Platinum stabilisation of NiSi by mixing entropy

1. The reaction and the result

A nickel monosilicide contact on silicon can transform to the disilicide by

NiSi + Si → NiSi₂. (1)

One mole of nickel enters and leaves this reaction, so all molar energies below are counted per mole of Ni transformed. Let g₀ be the free energy released when the monosilicide contains no platinum, and let g₀ be positive. Pure NiSi in contact with silicon is then metastable: its transformation lowers the free energy, but a nucleus of NiSi₂ must first pay for its interfaces.

Platinum replaces nickel on a fraction x of the metal sites. The derivation gives the driving force D and the barrier factor F:

D(x) = g₀ + RT ln(1 − x), (2)

F(x) = B(x)/B(0) = [1 + RT ln(1 − x)/g₀]⁻². (3)

Here B is the nucleation barrier, R the gas constant and T the absolute temperature. A positive D means that reaction (1) runs downhill. Since ln(1 − x) is negative for x > 0, platinum reduces D and raises B. Both statements hold for 0 ≤ x < x_c, where x_c is the composition at which D vanishes.

2. Premises

(a) The monosilicide is Ni(1−x)Pt(x)Si. Each metal site holds Ni or Pt, each silicon site holds Si, and there are no vacancies.

(b) The mixing is ideal. All arrangements of Ni and Pt on the metal sites have the same energy, and apart from the number of arrangements the free energy is a sum of fixed contributions from NiSi units and PtSi units. The PtSi unit is referred to the crystal structure of the solution.

(c) The NiSi₂ nucleus contains no Pt. The silicon that feeds it is pure.

(d) The nucleus takes so little Ni from its surroundings that x stays constant while it forms. Section 9 tests this premise with numbers.

(e) Nuclei with and without Pt in the surrounding silicide have the same shape and the same interface energies. Elastic energy is zero.

(f) Temperature and pressure are constant, and g₀ > 0 at the temperature considered.

3. What the removal of one nickel atom costs

Take a piece of monosilicide with N metal sites, of which n hold Pt. The number of distinct arrangements is

W(N, n) = N!/[n! (N − n)!]. (4)

Now remove one NiSi unit to build NiSi₂. The metal site disappears with its unit, and the platinum stays behind. There remain N − 1 sites with n Pt atoms, so

W(N − 1, n) = (N − 1)!/[n! (N − 1 − n)!]. (5)

Divide (5) by (4). The factor n! cancels, (N − 1)!/N! equals 1/N, and (N − n)!/(N − 1 − n)! equals N − n. Hence

W(N − 1, n)/W(N, n) = (N − n)/N = 1 − x. (6)

A small case shows the counting. Five sites with two Pt atoms have 10 arrangements. After removal of one Ni there are four sites with two Pt atoms and 6 arrangements. The ratio is 6/10 = 3/5, which is the nickel fraction before the removal.

Boltzmann's relation S = k ln W, with k the Boltzmann constant, turns (6) into an entropy change of the remaining silicide:

ΔS = k ln(1 − x). (7)

This change is negative when Pt is present. The remaining crystal has fewer ways to arrange its metal atoms, and its free energy rises by −TΔS = −kT ln(1 − x) relative to the removal of a unit from pure NiSi.

4. Chemical potential and driving force

By premise (b) the free energy of the piece is

G = (N − n) μ°(NiSi) + n μ°(PtSi) − kT ln W(N, n), (8)

where μ° denotes the free energy per unit of the pure compound in the structure of the solution. The chemical potential of NiSi is the free energy lost by the piece when one NiSi unit leaves:

μ(NiSi) = G(N, n) − G(N − 1, n)
= μ°(NiSi) + kT ln[W(N − 1, n)/W(N, n)]
= μ°(NiSi) + kT ln(1 − x). (9)

The reference value for PtSi has cancelled, because the number of Pt atoms is unchanged. Multiplication by Avogadro's number converts (9) to molar form:

μ(NiSi) = μ°(NiSi) + RT ln(1 − x). (10)

The driving force is the free energy of the reactants minus that of the product:

D(x) = μ(NiSi) + μ(Si) − μ(NiSi₂). (11)

Silicon and NiSi₂ are pure by premise (c), so their chemical potentials do not depend on x. At x = 0 the right side of (11) is μ°(NiSi) + μ(Si) − μ(NiSi₂), which is g₀ by definition. Insertion of (10) gives

D(x) = g₀ + RT ln(1 − x),

which is (2). The reduction is purely configurational in this model: premise (b) contains no heat of mixing, and the term RT ln(1 − x) is T times the molar form of the entropy change (7).

5. The composition at which the driving force vanishes

Setting D = 0 in (2) gives ln(1 − x_c) = −g₀/(RT), or

x_c = 1 − exp[−g₀/(RT)]. (12)

For x < x_c the reaction is downhill but weaker than in pure NiSi. For x > x_c it is uphill, and no nucleus of pure NiSi₂ can grow from the solution.

The same condition tells how far the reaction runs in a closed film with ample silicon. Suppose the film starts at x₀ < x_c, and the platinum rejected by NiSi₂ spreads evenly through the remaining monosilicide. If a fraction m of all metal atoms has gone into NiSi₂, the remaining composition is

x = x₀/(1 − m). (13)

As m grows, x grows and D falls. The total free energy changes by −D for each mole transformed, so it decreases until D = 0 and would increase beyond that point. Its minimum lies at x = x_c, and (13) gives

m = 1 − x₀/x_c. (14)

Thus platinum with x₀ < x_c leaves the monosilicide metastable. Its protection before the reaction starts comes from the nucleation barrier.

6. From driving force to nucleation barrier

Let r be a length that sets the size of a nucleus of fixed shape. Its volume is b r³, and the net cost of its interfaces is a r². The coefficient a counts the energies of the new interfaces minus the energy of the NiSi/Si interface that the nucleus removes, and it is taken as positive. For a ball of volume 4πr³/3, write a = 4πγ. This defines an effective interface energy γ with the removed interface already subtracted.

Let V be the volume of NiSi₂ per mole of Ni. The free energy released per volume of nucleus is

g_v = D/V. (15)

The work to form a nucleus of size r is therefore

w(r) = a r² − b g_v r³. (16)

The derivative is

dw/dr = 2ar − 3b g_v r². (17)

Besides r = 0 it vanishes at the critical size

r* = 2a/(3b g_v). (18)

The second derivative, 2a − 6b g_v r, equals 2a − 4a = −2a at r*. It is negative, so r* is a maximum of the work. Insert (18) in (16):

B = a · 4a²/(9b² g_v²) − b g_v · 8a³/(27b³ g_v³)
= (12 − 8) a³/(27b² g_v²)
= 4a³/(27b² g_v²). (19)

With g_v = D/V this becomes

B(x) = 4a³V²/[27b² D(x)²]. (20)

For the ball, a = 4πγ and b = 4π/3 turn (18) and (20) into

r* = 2γV/D, B = 16πγ³V²/(3D²). (21)

Now divide B(x) by B(0). Premise (e) makes a and b equal in both, and V belongs to pure NiSi₂ in both. They cancel, leaving

F(x) = [g₀/D(x)]² = [1 + RT ln(1 − x)/g₀]⁻².

This is (3). The factor F multiplies the barrier; the increase of the barrier is (F − 1)B(0). If Pt also changed the interface coefficient from a₀ to a_x at fixed shape, (20) shows that F would acquire the extra factor (a_x/a₀)³.

7. How to use the barrier factor

For design work it helps to write q = RT/g₀. Then F = [1 + q ln(1 − x)]⁻². Its slope is

dF/dx = 2q/{(1 − x)[1 + q ln(1 − x)]³}. (22)

Between 0 and x_c both factors in the denominator are positive and fall as x rises. The slope therefore grows with x: an equal addition of Pt raises the barrier factor more in a layer that is already rich in Pt.

For small x, use ln(1 − x) = −x − x²/2 − … and (1 − s)⁻² = 1 + 2s + 3s² + …, with s = q(x + x²/2 + …). Collecting powers through second order gives

F = 1 + 2qx + (q + 3q²)x² + … (23)

The first correction is 2RTx/g₀. A small g₀ thus makes the barrier more sensitive to platinum.

To find the composition that gives a chosen factor F ≥ 1, take the positive square root of (3), since D is positive:

1 + RT ln(1 − x)/g₀ = 1/√F.

Solving for x gives

x = 1 − exp{−[g₀/(RT)](1 − 1/√F)}. (24)

As F grows without bound, (24) approaches x_c, in agreement with (12).

The barrier also sets a nucleation rate if the steady rate has the form J = J₀ exp[−B/(kT)] and J₀ is the same with and without Pt. Under that premise

J(x)/J(0) = exp{−[F(x) − 1]B(0)/(kT)}. (25)

The molar mixing entropy must not be put in place of −R ln(1 − x) in the driving force. To see the difference, start with one mole of metal sites and remove all the nickel step by step. When u moles of Ni remain beside x moles of Pt, the nickel fraction is u/(u + x). The total entropic cost is

C = RT ∫ from 0 to 1 − x of [ln(u + x) − ln u] du. (26)

An antiderivative of the bracket is (u + x) ln(u + x) − u ln u. At the upper limit it equals −(1 − x) ln(1 − x), and at the lower limit it equals x ln x. Hence

C = −RT[x ln x + (1 − x) ln(1 − x)]. (27)

This is T times the entropy of mixing per mole of metal. It is the price of complete unmixing, while a small nucleus pays −RT ln(1 − x) per mole of Ni at the initial composition.

8. Platinum accumulated at the interface

Reaction (1) needs silicon, so consider a nucleus at the silicide-silicon interface. Let the monosilicide film have thickness L and mean platinum fraction x_m. An interface layer of thickness d has fraction x_l, and the rest has fraction x_r. With equal metal-site densities, conservation of platinum requires

L x_m = d x_l + (L − d) x_r, (28)

and therefore

x_r = (L x_m − d x_l)/(L − d). (29)

If the nucleus takes its nickel from the interface layer, the composition in (2) and (3) is x_l. The mean composition x_m applies when the same platinum is spread evenly through the film.

This use of x_l has a condition. By (10), two ideal regions with different x have different chemical potentials of NiSi, so the accumulated layer is not in equilibrium with the rest. The layer composition must therefore be maintained while the nucleus forms. If instead the layer and the rest exchanged NiSi units until equilibrium, their chemical potentials would be equal. In the ideal model their compositions would then be equal too, and the accumulation would be gone.

9. Numerical illustration: a platinum-rich interface layer

Consider a model Ni(1−x)Pt(x)Si film on silicon at T = 1000 K. The film has L = 20 nm and x_m = 0.05. Its interface layer has d = 4 nm and x_l = 0.2. The following model parameters are assumed: g₀ = 6 kJ/mol, V = 24 cm³/mol, γ = 0.1 J/m² and a metal-site density of 40 per nm³ in the monosilicide. The nucleus is a ball in the sense of Section 6. All results belong to this model.

First find the driving force. The thermal energy is RT = 8.31 kJ/mol. The platinum in the layer costs −RT ln(1 − x_l) = 1.86 kJ/mol, which leaves

D(x_l) = 4.14 kJ/mol.

Equation (12) gives x_c = 0.514, so the layer lies below the limit and the reaction is still downhill.

Next find the barrier factor from (3):

Platinum accumulated, x_l = 0.2: F = 2.10.
Platinum spread evenly, x_m = 0.05: F = 1.16.
Rest of the film, x_r = 0.0125: F = 1.04.

The same total amount of platinum gives a higher barrier when it is accumulated where the nucleus forms. By (24), a barrier factor of 2 needs x = 0.191 at the nucleus.

The platinum fraction x at the nucleus is varied in the plot of the barrier factor (3), with T = 1000 K and g₀ = 6 kJ/mol held fixed. The curve steepens as x rises, and the vertical lines mark the evenly spread composition x_m = 0.05 and the accumulated composition x_l = 0.2.

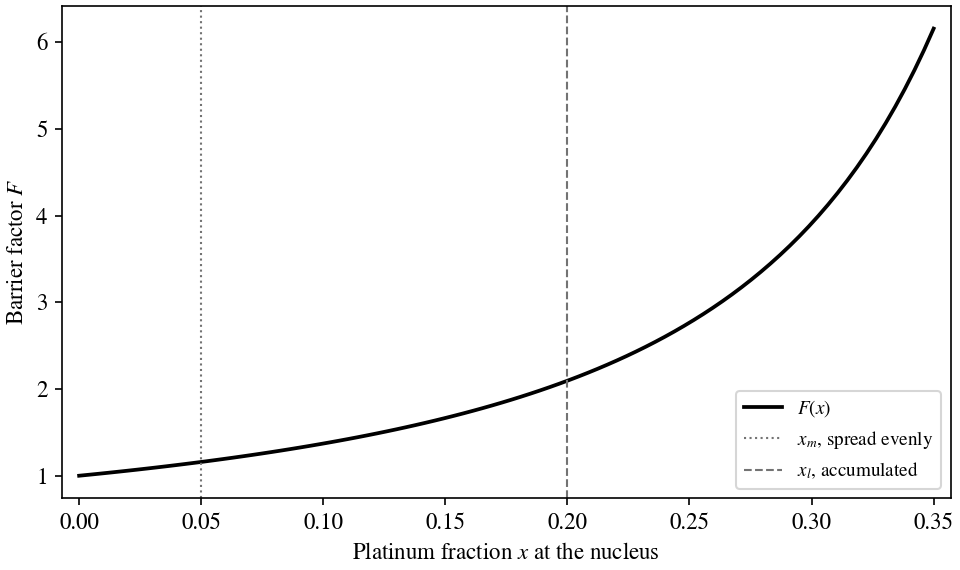

The absolute barrier follows from (21). Without platinum it is 1.67 eV, or 19.4 kT, with a critical radius of 0.800 nm. With the accumulated layer it is 3.51 eV, or 40.7 kT, with a critical radius of 1.16 nm. Equation (25) then gives a nucleation rate of 5.76 × 10⁻¹⁰ times the rate without platinum.

Now test premise (d). The critical ball contains 163 Ni atoms, and its diameter is smaller than the layer thickness. Let it draw this nickel from a half-ball of the layer with radius d, which holds 5360 metal sites. The platinum left behind raises the fraction there from 0.2 to 0.206. By (2), the driving force falls by a further 0.0655 kJ/mol, which is 1.6 percent of D(x_l). In this model the constant-composition premise therefore holds to within that change of driving force.

Finally, compare the barrier with the end state. If the whole film reacted with ample silicon and its remaining monosilicide stayed evenly mixed, (14) with x₀ = x_m would put a fraction 0.903 of the metal atoms into NiSi₂. The accumulated platinum raises the barrier by the factor 2.10, while the film remains metastable.